\section*{Uptake through one grain boundary}

A plane grain boundary stands perpendicular to the surface of polycrystalline silicon. Boron enters at the surface, runs down the boundary and leaks sideways into the two adjoining grains. The aim is the amount $M$ that one boundary adds, per unit length of its trace on the surface. Cover the text below each question until you have an answer.

\subsection*{1. Premises and conventions}

Let $y\ge 0$ be depth and $x\ge 0$ the distance from the boundary into one grain; the other grain is its mirror image. The premises are:
\begin{itemize}
\item The grain concentration $c(x,y,t)$ diffuses with a constant, isotropic diffusivity $D$, and $c=0$ at $t=0$.
\item The boundary has width $\delta$ and diffusivity $D_b$. Its concentration is $s\,c(0,y,t)$, with a constant segregation factor $s$. In the grain geometry it is the line $x=0$.
\item The surface holds $c=c_0$ in the grain, hence $s c_0$ in the boundary mouth.
\item The solid is semi-infinite in depth, and other boundaries are too far away to matter.
\end{itemize}

\textbf{Predict:} what balance holds in a boundary element of height $dy$?

Diffusion along the boundary and loss to two grains change its content:
\begin{equation}
s\delta\,\frac{\partial c}{\partial t}=s\delta D_b\frac{\partial^2 c}{\partial y^2}+2D\frac{\partial c}{\partial x}\qquad (x=0).
\end{equation}
Two ratios define the B regime here:
\begin{equation}
\alpha=\frac{s\delta}{2\sqrt{Dt}}\to 0,\qquad
\beta=\frac{s\delta D_b}{2D\sqrt{Dt}}\to\infty .
\end{equation}
The first compares storage with lateral loss: for a lateral gradient of size $c/\sqrt{Dt}$ and a rate of change $c/t$, the left side divided by the loss term is $\alpha$. As a premise, storage is therefore dropped. With
\begin{equation}
b=\frac{2D}{s\delta D_b},\qquad \beta=\frac{1}{b\sqrt{Dt}},
\end{equation}
the boundary condition becomes
\begin{equation}
\frac{\partial^2 c}{\partial y^2}+b\,\frac{\partial c}{\partial x}=0\qquad (x=0).
\end{equation}

\subsection*{2. Separate the ordinary uptake}

\textbf{Predict:} what would the grain contain if there were no boundary?

It would contain $v=c_0\,\mathrm{erfc}\bigl(y/(2\sqrt{Dt})\bigr)$, which amounts to $2c_0\sqrt{Dt/\pi}$ per unit area. Write $c=v+u$. Then $u$ obeys the same diffusion equation, starts at zero, vanishes at $y=0$ and vanishes far from the boundary. Since $v$ does not depend on $x$,
\begin{equation}
\frac{\partial^2 u}{\partial y^2}+\frac{\partial^2 v}{\partial y^2}+b\frac{\partial u}{\partial x}=0\qquad (x=0).
\end{equation}

Take the Laplace transform $\bar f(p)=\int_0^\infty e^{-pt}f\,dt$. It gives $\bar v=(c_0/p)e^{-y\sqrt{p/D}}$, so $\partial^2\bar v/\partial y^2=(c_0/D)e^{-y\sqrt{p/D}}$. Next take the sine transform $\hat f(k)=\int_0^\infty \bar f\sin(ky)\,dy$. Because $u=0$ at $y=0$, the second $y$-derivative of $u$ becomes $-k^2\hat u$. The grain equation and its decaying solution are
\begin{equation}
\frac{\partial^2\hat u}{\partial x^2}=q^2\hat u,\qquad
\hat u=Ue^{-qx},\qquad q=\sqrt{k^2+p/D}.
\end{equation}
The transform of $e^{-y\sqrt{p/D}}$ is $k/q^2$. The boundary condition thus reads $-k^2U+(c_0/D)k/q^2-bqU=0$, or
\begin{equation}
U=\frac{c_0}{D}\,\frac{k}{q^2(k^2+bq)} .
\end{equation}

\subsection*{3. The rate through the mouth}

Let $N(t)$ be the amount that has entered through the boundary mouth, per unit trace length.

\textbf{Predict:} how can $dN/dt$ be found without evaluating the gradient at the mouth?

With no storage, everything that enters the boundary leaves it sideways:
\begin{equation}
\frac{dN}{dt}=-2D\int_0^\infty\left.\frac{\partial u}{\partial x}\right|_{x=0}dy .
\end{equation}
The inverse sine transform is $\bar f(y)=(2/\pi)\int_0^\infty\hat f\sin(ky)\,dk$. With a factor $e^{-\eta y}$ and then $\eta\to0$, the integral of $\sin(ky)$ over $y$ is $1/k$. Hence
\begin{equation}
p\bar N=\frac{4D}{\pi}\int_0^\infty\frac{qU}{k}\,dk
=\frac{4c_0}{\pi}\int_0^\infty\frac{dk}{q(k^2+bq)} .
\end{equation}

To return to time, note that $q$ depends on $p$ through $p+Dk^2$. The shift theorem therefore supplies a factor $e^{-Dk^2t}$, and $q$ may be replaced by $\sqrt{p/D}$ in what remains:
\begin{equation}
\frac{1}{\sqrt{p/D}\,(k^2+b\sqrt{p/D})}=\frac{D}{b}\,\frac{1}{\sqrt p\,(\sqrt p+a)},\qquad a=\frac{k^2\sqrt D}{b}.
\end{equation}
Now use
\begin{equation}
\frac{1}{\sqrt p(\sqrt p+a)}=\int_0^\infty e^{-a\sigma}\frac{e^{-\sigma\sqrt p}}{\sqrt p}\,d\sigma .
\end{equation}
The original of $e^{-\sigma\sqrt p}/\sqrt p$ is $e^{-\sigma^2/(4t)}/\sqrt{\pi t}$. Setting $\sigma=2r\sqrt t$ gives
\begin{equation}
\frac{dN}{dt}=\frac{4c_0D}{\pi b}\int_0^\infty dk\,e^{-Dk^2t}\,
\frac{2}{\sqrt\pi}\int_0^\infty dr\,e^{-r^2-2rk^2\sqrt{Dt}/b}.
\end{equation}

\textbf{Predict:} which integral should be done first?

The integral over $k$ is Gaussian. Put $\varepsilon=1/\beta=b\sqrt{Dt}$. The coefficient of $-k^2$ in the exponent is $(\sqrt{Dt}/b)(2r+\varepsilon)$, so
\begin{equation}
\frac{dN}{dt}=\frac{4c_0D}{\pi\sqrt{\varepsilon}}\,J(\varepsilon),\qquad
J(\varepsilon)=\int_0^\infty\frac{e^{-r^2}}{\sqrt{2r+\varepsilon}}\,dr .
\label{eq:rate}
\end{equation}

\subsection*{4. The three-quarter power}

\textbf{Predict:} if $J$ tends to a constant as $\beta\to\infty$, what power of time follows?

Since $\varepsilon\propto t^{1/2}$, the rate goes as $t^{-1/4}$ and the amount as $t^{3/4}$. The constant follows from the substitution $z=r^2$ and the reflection formula $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$:
\begin{equation}
J(0)=\frac{\Gamma(1/4)}{2\sqrt2}=\frac{\pi}{2\,\Gamma(3/4)} .
\end{equation}
Let $M$ denote the amount obtained with $J(0)$ in place of $J(\varepsilon)$. Then
\begin{equation}
\frac{dM}{dt}=\frac{2c_0D}{\Gamma(3/4)\,b^{1/2}(Dt)^{1/4}} .
\end{equation}
Integrate from $0$ to $t$, using $\int_0^t t'^{-1/4}dt'=\tfrac43t^{3/4}$ and $\Gamma(7/4)=\tfrac34\Gamma(3/4)$. Inserting $b$ gives
\begin{equation}
\boxed{\,M=\frac{c_0\,(2s\delta D_b)^{1/2}D^{1/4}t^{3/4}}{\Gamma(7/4)}\,}
\label{eq:M}
\end{equation}

How far can $N$ lie from $M$? Because $e^{-r^2}\le1$,
\begin{equation}
0\le J(0)-J(\varepsilon)\le\int_0^\infty\left(\frac{1}{\sqrt{2r}}-\frac{1}{\sqrt{2r+\varepsilon}}\right)dr=\sqrt\varepsilon .
\end{equation}
Multiply by $4c_0D/(\pi\sqrt\varepsilon)$ and integrate over time:
\begin{equation}
0\le M-N\le X,\qquad X=\frac{4c_0Dt}{\pi}.
\end{equation}

\subsection*{5. Is the boundary uptake really additional?}

\textbf{Predict:} does the grain surface next to the boundary take up more or less than it would alone?

Less, because the boundary has already supplied boron to the grain below it. To measure this, let $E$ be the total excess over ordinary uptake, per unit trace length. It is the integral of $u$ over both grains:
\begin{equation}
\bar E=\frac4\pi\int_0^\infty\frac{U}{qk}\,dk
=\frac{4c_0}{\pi D}\int_0^\infty\frac{dk}{q^3(k^2+bq)} .
\end{equation}
The amount lost at the grain surfaces is $S=N-E$. Since $1-p/(Dq^2)=k^2/q^2$,
\begin{equation}
p\bar S=\frac{4c_0}{\pi}\int_0^\infty\frac{k^2\,dk}{q^3(k^2+bq)}
=\frac{4c_0}{\pi}\int_0^\infty\left[\frac1{q^3}-\frac{b}{q^2(k^2+bq)}\right]dk .
\end{equation}

Both $1/[q^3(k^2+bq)]$ and $1/[q^2(k^2+bq)]$ have positive originals. To see this, take out the factor $e^{-Dk^2t}$ as before and write
\begin{equation}
\frac1{k^2+b\sqrt{p/D}}=\int_0^\infty e^{-k^2\sigma}e^{-b\sigma\sqrt{p/D}}\,d\sigma .
\end{equation}
For $m>0$ the original of $e^{-m\sqrt p}$ is $m\,e^{-m^2/(4t)}/(2\sqrt\pi\,t^{3/2})$, which is positive. So are the originals of $p^{-1}$ and $p^{-3/2}$, and products of transforms correspond to convolutions of positive functions.

The first form of $p\bar S$ therefore shows $dS/dt\ge0$. The second shows that $dS/dt$ is at most the original of
\begin{equation}
\frac{4c_0}{\pi}\int_0^\infty\frac{dk}{q^3}=\frac{4c_0}{\pi}\,\frac Dp ,
\end{equation}
which is $4c_0D/\pi$. Thus $0\le S\le X$, and with $E=N-S$,
\begin{equation}
M-2X\le E\le M,\qquad
\frac{2X}{M}=\frac{4\,\Gamma(7/4)}{\pi\sqrt\beta}\to0 .
\label{eq:bound}
\end{equation}
In the B regime, $M$ is at leading order both the amount entering through the boundary mouth and the amount added to the ordinary uptake.

\subsection*{6. Boron predeposition on coarse-grained polysilicon}

Consider a model layer 20000 nm thick, crossed by parallel vertical boundaries 5000 nm apart. Predeposition lasts 1800 s. The assumed parameters are $c_0$ = 10²⁰ cm$^{-3}$, $D$ = 10⁻¹⁴ cm$^2$/s, $D_b$ = 10⁻⁹ cm$^2$/s, $\delta$ = 0.5 nm and $s$ = 1. The results belong to this model.

First check the regime. The lateral length $\sqrt{Dt}$ is 42.4 nm, which gives $\alpha$ = 0.0059 and $\beta$ = 589. The $r$-dependent Gaussian in the $k$ integral sets the depth scale $\ell=(\sqrt{Dt}/b)^{1/2}$, here 1030 nm. The boundary spacing exceeds $\sqrt{Dt}$ by a factor of 118, and the layer thickness exceeds $\ell$ by a factor of 19.4. The layer is accordingly treated as semi-infinite and its boundaries as independent.

Equation (\ref{eq:M}) gives
\begin{center}
$M$ = 9.51 × 10¹⁰ cm$^{-1}$.
\end{center}
Numerical time integration of (\ref{eq:rate}) at finite $\beta$ gives $N$ = 9.28 × 10¹⁰ cm$^{-1}$. By (\ref{eq:bound}), the excess $E$ lies between 9.05 × 10¹⁰ and 9.51 × 10¹⁰ cm$^{-1}$, a span of 4.8\% of $M$.

Replacing $J(\varepsilon)$ by $J(0)$ is the step that turns $N$ into $M$, and its effect is plotted here as $N/M$ against $\beta$, together with the lower bound on $E/M$ from (\ref{eq:bound}). Both ratios depend on $\beta$ alone, and both curves rise towards 1 as $\beta$ grows. At the model layer's $\beta$ = 589, $N$ lies 2.4\% below $M$.

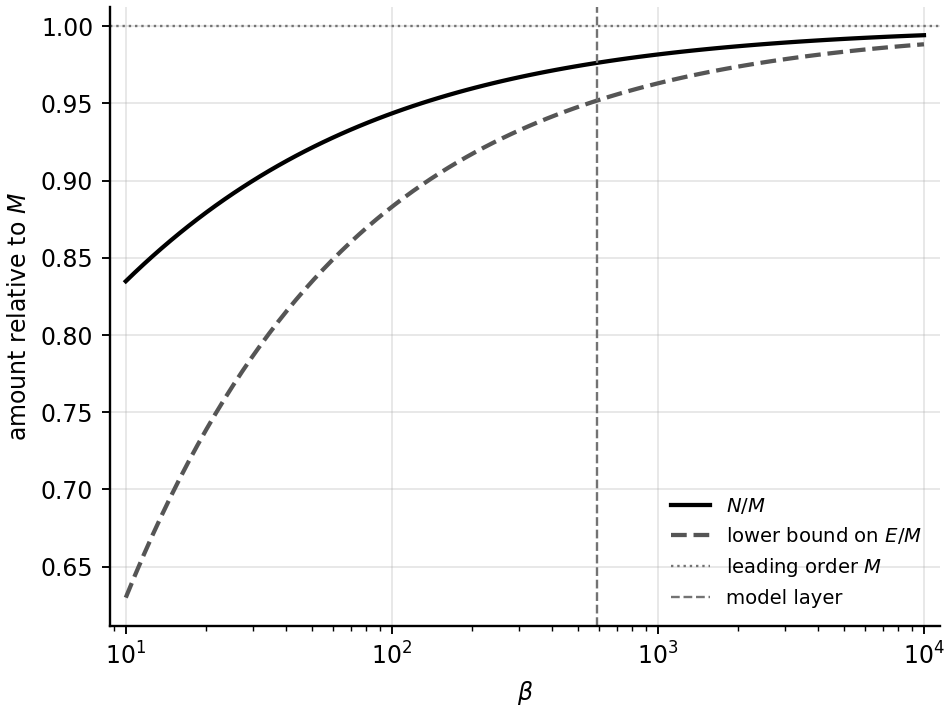

\textbf{Predict:} how is $M$ turned into a dose per unit area?

Parallel boundaries a distance $G$ apart have a trace length $1/G$ per unit area. They add $M/G$ = 1.90 × 10¹⁴ cm$^{-2}$ to the ordinary dose $2c_0\sqrt{Dt/\pi}$ = 4.79 × 10¹⁴ cm$^{-2}$. The leading-order total is 6.69 × 10¹⁴ cm$^{-2}$, of which the boundaries supply 28.4\%.

\textbf{Last prediction:} within the same regime, what does a fourfold time do to each part? The ordinary dose doubles, while the boundary contribution grows by $4^{3/4}=2\sqrt2$. The boundary share of the dose therefore rises with time.